# Copper depletion and the solder volume needed to avoid massive spalling

## Model and conventions

A liquid Sn–Cu solder of initial volume $V$ and density $\rho_s$ wets nickel over a total area $A$. Its Cu content is stated as a mass fraction $w$ with initial value $w_0$, so that Sn–0.7Cu means $w_0$ = 0.7 %. The length $L=V/A$ is the solder volume per unit wetted area. The following premises define a model, and all numerical results are results of this model.

1. All Cu is initially dissolved in the liquid, and there is no other source of Cu. The liquid has a uniform composition and holds no Ni. The pad is not used up.
2. A compound P, of formula $(\mathrm{Cu}_{1-x}\mathrm{Ni}_x)_6\mathrm{Sn}_5$ with fixed $0<x<1$ and density $\rho_i$, grows on the pad. It takes its Cu and Sn from the liquid and its Ni from the pad. Its thickness $h$, defined as its volume divided by $A$, starts from zero.
3. A Cu-free compound Q, of formula $\mathrm{Ni}_3\mathrm{Sn}_4$, appears between P and the pad as soon as the conversion of P into Q no longer raises the Gibbs energy. This event is called the switch.
4. P adheres to Ni but not to Q. At the switch the layer of P therefore detaches as a whole, which is what massive spalling means here.

## Problem 1. What the compound takes from the liquid

Find the mass fractions $f$ of Cu and $g$ of Ni in P, and the Cu mass fraction of the material that P withdraws from the liquid. Use the atomic masses 63.546 amu for Cu, 58.693 amu for Ni and 118.71 amu for Sn, and an assumed $x$ = 0.3.

**Solution.** One formula unit contains $6(1-x)$ Cu atoms, $6x$ Ni atoms and 5 Sn atoms. Its mass is

$$m_P=6(1-x)\,m_{\mathrm{Cu}}+6x\,m_{\mathrm{Ni}}+5\,m_{\mathrm{Sn}},$$

and the two mass fractions are

$$f=\frac{6(1-x)\,m_{\mathrm{Cu}}}{m_P},\qquad g=\frac{6x\,m_{\mathrm{Ni}}}{m_P}.\tag{1}$$

The given values yield $m_P$ = 966.1 amu, $f$ = 0.276 and $g$ = 0.109.

Of each unit mass of P, the part $g$ comes from the pad and the part $1-g$ from the liquid. The withdrawn material thus has the Cu mass fraction $f/(1-g)$ = 0.310, which is 44.3 times that of Sn–0.7Cu. The inequality

$$f>(1-g)\,w_0\tag{2}$$

is therefore satisfied for this solder, and it is taken as a premise in the general formulas below.

## Problem 2. The switch composition

Treat P and Q as phases of fixed composition at a temperature $T$. For the liquid, with Cu mole fraction $X$, assume the chemical potentials per atom

$$\mu_{\mathrm{Cu}}=\mu^\circ_{\mathrm{Cu}}+k_BT\ln X,\qquad \mu_{\mathrm{Sn}}=\mu^\circ_{\mathrm{Sn}}+k_BT\ln(1-X).$$

Suppose that P is stable against conversion into Q at the initial mole fraction $X_0<1/2$. Show that there is a single composition $w_c<w_0$ at which the switch occurs.

**Solution.** The $6x$ Ni atoms of one formula unit of P make $2x$ formula units of Q, which contain $8x$ Sn atoms. The balanced conversion is

$$\mathrm{P}\;\rightarrow\;2x\,\mathrm{Q}+6(1-x)\,\mathrm{Cu(liq)}+(5-8x)\,\mathrm{Sn(liq)}.$$

Collecting all terms that do not depend on $X$ in $\Delta G^\circ$, the change of Gibbs energy per formula unit of P is

$$\Delta G=\Delta G^\circ+k_BT\left[6(1-x)\ln X+(5-8x)\ln(1-X)\right].$$

Its derivative is

$$\frac{d\,\Delta G}{dX}=k_BT\,\frac{6(1-x)-(11-14x)X}{X(1-X)}.$$

The numerator is linear in $X$. It equals $6(1-x)>0$ at $X=0$ and $x+1/2>0$ at $X=1/2$, so $\Delta G$ rises monotonically between these points. Since $\Delta G\to-\infty$ as $X\to0$, and $\Delta G>0$ at $X_0$ by supposition, there is a single zero $X_c$ between 0 and $X_0$. Eliminating $\Delta G^\circ$ in favour of $X_c$ gives

$$\Delta G=k_BT\left[6(1-x)\ln\frac{X}{X_c}+(5-8x)\ln\frac{1-X}{1-X_c}\right].\tag{3}$$

The mole fraction

$$X=\frac{w/m_{\mathrm{Cu}}}{w/m_{\mathrm{Cu}}+(1-w)/m_{\mathrm{Sn}}}$$

increases with $w$, so $X_c$ corresponds to a single mass fraction $w_c<w_0$. For $w>w_c$ the compound P is stable, at $w=w_c$ the two compounds coexist with the liquid, and for $w<w_c$ the conversion into Q lowers the Gibbs energy. Neither $V$ nor $A$ enters $w_c$.

We assume $w_c$ = 0.4 % at a reflow temperature of 523 K. Then $X_0$ = 1.30 % and $X_c$ = 0.745 %, and Eq. (3) gives an initial $\Delta G$ of 105 meV per formula unit in favour of P.

## Problem 3. Depletion of the liquid

Find the Cu mass fraction of the liquid when P has reached a thickness $h$, before the switch. Show that it falls monotonically, and compare the result with a balance that holds the mass of the liquid fixed.

**Solution.** The initial mass of the liquid is $M_0=\rho_sV$, and the mass of the layer is $\rho_iAh$. Their ratio is

$$u=\frac{\rho_iAh}{\rho_sV}=\frac{\rho_ih}{\rho_sL}.\tag{4}$$

The layer holds the Cu mass $fuM_0$, which leaves $(w_0-fu)M_0$ in the liquid. It has also removed the total mass $(1-g)uM_0$ from the liquid. Dividing the remaining Cu by the remaining liquid gives

$$w=\frac{w_0-fu}{1-(1-g)u}.\tag{5}$$

The numerator is non-negative for $0\le u\le w_0/f$, and by Eq. (2) the denominator is positive throughout this interval. Differentiation gives

$$\frac{dw}{du}=-\frac{f-(1-g)w_0}{\left[1-(1-g)u\right]^2},$$

which is negative by Eq. (2). The liquid therefore becomes steadily poorer in Cu as the layer grows.

Multiplying Eq. (5) by its denominator and rearranging gives the drop in composition:

$$w_0-w=\left[f-(1-g)w\right]\frac{\rho_iAh}{\rho_sV}.\tag{6}$$

If the mass of the liquid is held at $M_0$, the denominator of Eq. (5) is replaced by 1, and the drop becomes

$$(w_0-w)_{\text{fixed mass}}=\frac{f\rho_iAh}{\rho_sV}.\tag{7}$$

The drop in Eq. (6) is that in Eq. (7) multiplied by $1-(1-g)w/f$. The fixed-mass balance thus overstates the depletion, because it omits the shrinkage of the liquid that carries the remaining Cu. The two balances agree in the dilute limit $w/f\to0$.

## Problem 4. The critical thickness

(a) Find the thickness $h^*$ at which the switch occurs, and its dilute limit. (b) Find an upper bound on $h^*$ that does not contain $w_c$. (c) Evaluate both as fractions of $L$ for the assumed densities $\rho_s$ = 7.0 g/cm³ and $\rho_i$ = 8.3 g/cm³.

**Solution.** (a) Because $w$ falls monotonically from $w_0$ to zero, it passes through $w_c$ once. Setting $w=w_c$ in Eq. (6) and solving for $h$ gives

$$h^*=\frac{(w_0-w_c)\,\rho_s}{f_c\,\rho_i}\,\frac{V}{A},\qquad f_c=f-(1-g)w_c.\tag{8}$$

The factor $f_c$ is positive by Eq. (2), since $w_c<w_0$. Equation (8) can be written as

$$h^*=\kappa L,\qquad \kappa=\frac{(w_0-w_c)\rho_s}{f_c\,\rho_i},$$

where the pure number $\kappa$ contains the compositions and densities, and $L$ contains the size and shape of the joint.

The fixed-mass balance (7) gives the dilute form

$$h_0^*=\frac{(w_0-w_c)\,\rho_sV}{f\rho_iA}=\kappa_0L,\qquad \kappa_0=\frac{(w_0-w_c)\rho_s}{f\rho_i}.\tag{9}$$

The ratio of the two thicknesses is

$$\frac{h_0^*}{h^*}=\frac{f_c}{f}=1-\varepsilon,\qquad \varepsilon=\frac{(1-g)w_c}{f}.$$

The dilute form therefore lies below $h^*$ by the fraction $\varepsilon$, whatever the size of the joint.

(b) The dependence on the switch composition follows from

$$\frac{\partial}{\partial w_c}\,\frac{w_0-w_c}{f-(1-g)w_c}=-\frac{f-(1-g)w_0}{f_c^2}<0.$$

The critical thickness grows as $w_c$ is lowered, and for $w_c\to0$ it approaches

$$h_{\max}=\frac{w_0\,\rho_sL}{f\rho_i}.\tag{10}$$

A layer of this thickness would contain all the Cu of the solder, and $h^*<h_{\max}$ for every $w_c$ between 0 and $w_0$.

(c) With the values of Problems 1 and 2, $f_c$ = 0.273 and $\varepsilon$ = 1.29 %. The critical thickness is 0.928 % of $L$, its dilute form is 0.916 % of $L$, and the bound $h_{\max}$ is 2.14 % of $L$.

## Problem 5. The reaction after the switch

Suppose that the pad goes on reacting after the switch, with P, Q and the liquid in equilibrium. Find how the further Ni is shared between the two compounds.

**Solution.** By Problem 2, the coexistence of P and Q holds the liquid at $w=w_c$. Let $uM_0$ be the mass of P, whether attached or detached, and let $vM_0$ be the mass of Q. The Ni mass fraction of Q is

$$g_Q=\frac{3m_{\mathrm{Ni}}}{3m_{\mathrm{Ni}}+4m_{\mathrm{Sn}}}.$$

The compound Q removes the Sn mass $(1-g_Q)vM_0$ from the liquid and removes no Cu. The balance (5) is therefore replaced by

$$w_c=\frac{w_0-fu}{1-(1-g)u-(1-g_Q)v},$$

which holds as long as liquid remains. Solving for $u$ gives

$$u=\frac{w_0-w_c}{f_c}+\frac{(1-g_Q)\,w_c}{f_c}\,v.\tag{11}$$

The first term is the amount of P present at the switch. The second term arises because the growth of Q removes Sn, so that some Cu must leave the liquid to keep its composition at $w_c$.

The Ni taken up by P and by Q stands in the ratio

$$\frac{g\,du}{g_Q\,dv}=\frac{g\,(1-g_Q)\,w_c}{g_Q\,f_c}.$$

With $g_Q$ = 0.271, the model gives $du/dv$ = 0.0107 and a Ni ratio of 0.433 %. More than 99 parts in 100 of the Ni that reacts after the switch thus go into Q. By premise 4, the layer of P that lies on Q has detached with the thickness $h^*$.

## Problem 6. The solder-volume limit

Assume that up to the switch the layer follows the growth law $h^2=Kt$. Here $t$ is the accumulated time in the liquid state at the reflow temperature, and $K$ is a constant that depends neither on $w$ nor on the size of the joint. (a) Find the time of the switch. (b) Find the condition on the solder volume for the layer to stay attached through $N$ reflows, each of duration $t_r$. (c) Express the same condition as a limit on $w_0$.

**Solution.** (a) Setting $h=h^*$ in the growth law gives

$$t^*=\frac{h^{*2}}{K}=\frac{\kappa^2}{K}\left(\frac{V}{A}\right)^2.\tag{12}$$

Halving $V/A$ halves the critical thickness and divides the time to spalling by four.

(b) The accumulated time is $Nt_r$, and the growth law calls for the thickness $h_N=\sqrt{KNt_r}$. The layer stays attached if $h_N<h^*$. Inserting Eq. (8) and solving for the volume gives

$$V>V^*,\qquad V^*=\frac{A\,h_N}{\kappa}=\frac{f_c\,\rho_i\,A\sqrt{KNt_r}}{(w_0-w_c)\,\rho_s}.\tag{13}$$

This is the solder-volume limit: a joint with $V\le V^*$ reaches the switch during the process and spalls. The limit is proportional to the wetted area and to $\sqrt N$, and it diverges as $w_0$ approaches $w_c$. The form $V^*=Ah_N/\kappa$ rests on the mass balance alone, so it holds for any growth law that prescribes a final thickness $h_N$.

For an assumed $K$ = 0.01 µm²/s and one reflow of $t_r$ = 60 s, the thickness called for is $h_1$ = 775 nm. The limiting volume per unit area is then $L^*=V^*/A$ = 83.5 µm.

(c) The factor $f_c$ does not contain $w_0$, so the inequality $h_N<h^*$ is linear in $w_0$. It is equivalent to

$$w_0>w_0^*,\qquad w_0^*=w_c+\frac{f_c\,\rho_i\,h_N}{\rho_sL}.\tag{14}$$

Provided that all this Cu is dissolved, as premise 1 demands, the excess over $w_c$ that a joint needs is inversely proportional to $L$.

## Problem 7. A liquid that is not uniform

Replace the uniform liquid of premise 1 by a column of height $L$ on one pad, in which Cu moves by diffusion with a constant coefficient $D$. Keep the boundaries and the density of the liquid fixed, as in the fixed-mass balance, and let the composition at the pad decide the switch. Find bounds on the thickness at the switch, and show that this thickness is still proportional to $L$.

**Solution.** Let $z$ be the distance from the pad and $\phi=w_0-w$ the local Cu deficit. It obeys $\partial_t\phi=D\,\partial_z^2\phi$, with $\phi=0$ at $t=0$ and $\partial_z\phi=0$ at $z=L$. At the pad the diffusive flux supplies the growing layer:

$$-D\,\partial_z\phi\big|_{z=0}=\frac{f\rho_i}{\rho_s}\frac{dh}{dt}=\frac{f\rho_i}{2\rho_s}\sqrt{\frac Kt}.$$

Consider the sum of images

$$\phi=\phi_0\sum_{n=0}^{\infty}\left[\operatorname{erfc}\frac{2nL+z}{2\sqrt{Dt}}+\operatorname{erfc}\frac{2(n+1)L-z}{2\sqrt{Dt}}\right].$$

Each term solves the diffusion equation and vanishes inside the liquid as $t\to0$. At $z=L$ the slopes of the two terms in each bracket cancel. At $z=0$ the slope of the second term of bracket $n$ cancels that of the first term of bracket $n+1$, and the remaining term gives the flux $\phi_0\sqrt{D/(\pi t)}$. The condition at the pad is therefore met by

$$\phi_0=\frac{f\rho_i}{2\rho_s}\sqrt{\frac{\pi K}{D}}.$$

By conservation of Cu, the mean deficit $\bar\phi$ is given by Eq. (7). With $s=L/\sqrt{Dt}$ it reads $\bar\phi=2\phi_0/(\sqrt\pi\,s)$, so that

$$\frac{\phi(0,t)}{\bar\phi}=\sqrt\pi\,s\left[\frac12+\sum_{n=1}^{\infty}\operatorname{erfc}(ns)\right].\tag{15}$$

The bracket is the trapezoidal sum, with unit step, for the integral of $F(\xi)=\operatorname{erfc}(s\xi)$ from 0 to $\infty$. That integral equals $1/(\sqrt\pi\,s)$. Two integrations by parts show that on the step from $n$ to $n+1$ the trapezoid exceeds the integral by

$$\frac12\int_n^{n+1}(\xi-n)(n+1-\xi)\,F''(\xi)\,d\xi.$$

Here $F''\ge0$, and the weight $(\xi-n)(n+1-\xi)/2$ lies between 0 and $1/8$. The total excess thus lies between 0 and $|F'(0)|/8=s/(4\sqrt\pi)$, which gives

$$1\le\frac{\phi(0,t)}{\bar\phi}\le1+\frac{s^2}{4}.\tag{16}$$

Now write $y=h/h_0^*$, with $h_0^*$ from Eq. (9). Then $\bar\phi=y\,(w_0-w_c)$, and the growth law gives $s=s_0/y$ with

$$s_0=\frac{1}{\kappa_0}\sqrt{\frac KD}.$$

By Eq. (16), the quantity $\phi(0,t)/(w_0-w_c)$ lies between $y$ and $y+s_0^2/(4y)$. It increases with time, because each term $\operatorname{erfc}(ns)$ does, and the switch occurs when it reaches 1. The lower bound reaches 1 at $y=1$, and for $s_0<1$ the upper bound equals 1 at $y=(1+\sqrt{1-s_0^2})/2$. Hence the value $y_s$ at the switch satisfies

$$\frac{1+\sqrt{1-s_0^2}}{2}\le y_s\le1.\tag{17}$$

By Eq. (15), $y_s$ is the root of

$$\sqrt\pi\,s_0\left[\frac12+\sum_{n=1}^{\infty}\operatorname{erfc}\frac{ns_0}{y_s}\right]=1.$$

This equation does not contain $L$, so the thickness at the switch, $y_s\kappa_0L$, remains proportional to $L$.

For an assumed $D$ = 3000 µm²/s, the parameter is $s_0$ = 0.199. The lower bound in Eq. (17) is 0.9900, and the root is $y_s$ = 0.9933. In this model, diffusion through the column lowers the thickness at the switch by 0.67 % relative to a uniform liquid.

## Problem 8. Volume per wetted area

Find $L$ for (a) a cylindrical solder column of diameter $d$ and height $H$ on one Ni pad of the same diameter, (b) the same column between two such pads, and (c) a spherical cap of height $b$ on one such pad.

**Solution.** (a) The volume is $V=\pi d^2H/4$ and the wetted area is $A=\pi d^2/4$. Hence $L=H$, and the diameter drops out.

(b) Two equal pads draw on the same liquid, so $A$ doubles and $L=H/2$. Each layer reaches the switch at half the thickness of case (a), and by Eq. (12) in a quarter of the time.

(c) With $a=d/2$, the sphere has the radius $R=(a^2+b^2)/(2b)$. Its cross-section at a depth $\zeta$ below the apex has the area $\pi(2R\zeta-\zeta^2)$, so

$$V=\int_0^b\pi(2R\zeta-\zeta^2)\,d\zeta=\frac{\pi b}{6}\left(3a^2+b^2\right).$$

Division by $A=\pi a^2$ gives

$$L=\frac b2+\frac{2b^3}{3d^2}.\tag{18}$$

For a hemisphere, $b=d/2$ and $L=d/3$. If all lengths of any of these joints are multiplied by a common factor, $L$ and $h^*$ are multiplied by that factor and $t^*$ by its square.

## Problem 9. A 20 µm Sn–0.7Cu microbump on Ni

A microbump of Sn–0.7Cu stands on a Ni pad of diameter $d$ = 20 µm. Model it as a column with an assumed height $H$ = 15 µm, and use the model parameters of the preceding problems.

(a) Find the critical thickness and the time to spalling, and decide whether the layer survives one reflow of 60 s. (b) Decide whether the answer depends on the assumed $w_c$. (c) Compare the bump with a column between two pads, with a hemisphere on the same pad, and with a hemisphere on a pad of diameter 400 µm. (d) Find the change in height, in Cu content or in growth constant that would keep the layer attached.

**Solution.** (a) The wetted area is $A$ = 314 µm² and the volume is $V$ = 4710 µm³. The solder has the mass 3.30 × 10⁻⁸ g, of which 2.31 × 10⁻¹⁰ g is Cu. With $L=H$, Eq. (8) gives

**$h^*$ = 139 nm.**

The dilute form (9) gives 137 nm, and the diffusion correction of Problem 7 lowers that value to 136 nm. At the thickness $h^*$ the layer holds the share $f\rho_ih^*/(w_0\rho_sL)$ = 43.4 % of the Cu of the bump.

By Eq. (12), the switch comes after $t^*$ = 1.94 s, which is shorter than the reflow. Equation (13) gives the volume needed for one reflow on this pad:

**$V^*$ = 2.62 × 10⁴ µm³.**

The bump has 18.0 % of this volume, so in the model its layer spalls during the first reflow.

(b) Equation (10) gives $h_{\max}$ = 321 nm, which is less than the thickness $h_1$ = 775 nm called for by the growth law. The growth law reaches $h_{\max}$ after 10.3 s. With the other parameters unchanged, the switch therefore falls within the first reflow for every $w_c$ between 0 and $w_0$.

(c) The lengths $L$ follow from Problem 8, and the other columns from Eqs. (8), (12) and (13) with $N=1$.

| Joint | $L$ (µm) | $h^*$ (nm) | $t^*$ (s) | $V/V^*$ |
|---|---|---|---|---|
| Column on one 20 µm pad | 15 | 139 | 1.94 | 0.180 |
| Column between two 20 µm pads | 7.50 | 69.6 | 0.484 | 0.0898 |
| Hemisphere on a 20 µm pad | 6.67 | 61.9 | 0.383 | 0.0799 |
| Hemisphere on a 400 µm pad | 133 | 1240 | 153 | 1.60 |

All three small joints have $V<V^*$ and spall in the first reflow. The large hemisphere, with the same solder and the same growth constant, keeps its layer through two reflows and reaches the switch in the third. For hemispheres, the pad diameter that separates spalling from survival in one reflow is $3L^*$ = 250 µm.

The critical thickness $h^*$ is plotted against $L$ for $w_0$ = 0.7 % and $w_c$ = 0.4 %, together with its bound $h_{\max}$ and the four joints of the table. It reaches the thickness $h_1$ = 775 nm called for by one reflow at $L^*$ = 83.5 µm, and only the large hemisphere lies beyond this limit. For the three small joints even $h_{\max}$ stays below $h_1$, so no lower value of $w_c$ would keep their layers attached.

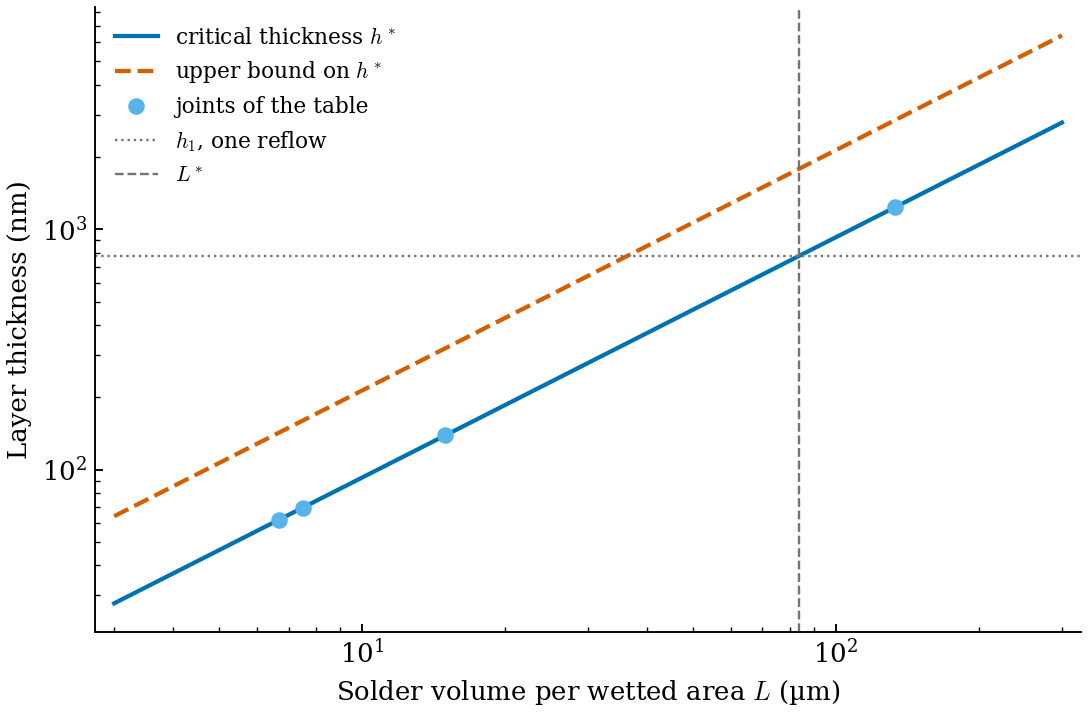

(d) Each of the three changes is made with the other parameters held fixed. By Eq. (13), the column would have to be taller than $L^*$ = 83.5 µm, which is 4.17 times its diameter. By Eq. (14), the dissolved Cu content would have to exceed $w_0^*$ = 2.07 %. By Eq. (12), the growth constant would have to be below $h^{*2}/t_r$ = 3.23 × 10⁻⁴ µm²/s, a reduction by a factor of 31.0.

Without such a change, the model microbump reaches the switch composition after 1.94 s in the liquid state, and its Cu-bearing layer detaches at a thickness of 139 nm.